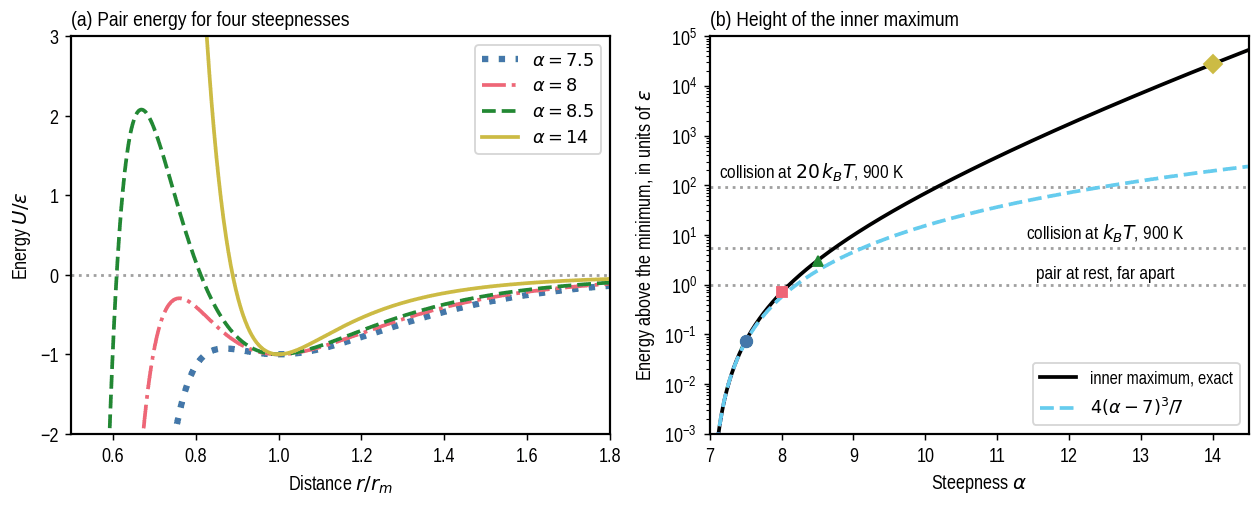

Pair energies for the vapour model are done: exponential repulsion with steepness $\alpha$, attraction as $r^{-6}$, well of depth $\varepsilon$ at distance $r_m$. Inside each hump in (a) the energy plunges without limit. That is a fault of the formula, since $r^{-6}$ fails once electron clouds overlap, but simulated molecules would still fall in.

**Wanted:** the softest $\alpha$ that turns back head-on collisions up to $20\,k_BT$ at 900 K. Softest, because the well narrows as $\alpha$ grows (compare yellow with green).

With $\varepsilon/k_B = 200$ K, the hump must stand above the well floor by

$$1 + 20\times\frac{900}{200} = 91$$

in units of $\varepsilon$. The 1 is the climb out of the well. That's the top dotted line in (b).

Odd: the light-blue cubic meets this line near $\alpha = 12.4$, the black curve about two units earlier. Yet near $\alpha = 7$ they lie on top of each other.

Possible reason: the cubic comes from an expansion around $r_m$, so it needs the hump to sit close to the well. The same expansion puts the hump at

$$\frac{r}{r_m} \approx 1 - \frac{2(\alpha-7)}{7}.$$

Check against the peaks in (a):

- $\alpha = 7.5$: predicts 0.86. The blue hump agrees well.
- $\alpha = 8.5$: predicts 0.57. The green peak is clearly farther out, by about 0.1.
- $\alpha = 12.4$: predicts $1 - 10.8/7 = -0.54$. A negative distance!

So the expansion has broken down long before it reaches my line. Trusting the cubic would be safe here, but would cost me a needlessly narrow well.

**Decision:** follow the black curve to the top dotted line, read $\alpha$ below the crossing, and round up to the next half unit. The black curve is so steep there that even this small step buys a real margin.

This setting covers collisions only. If I insert molecules at random positions, some can land inside the hump whatever its height, so those runs also need a hard wall at the hump.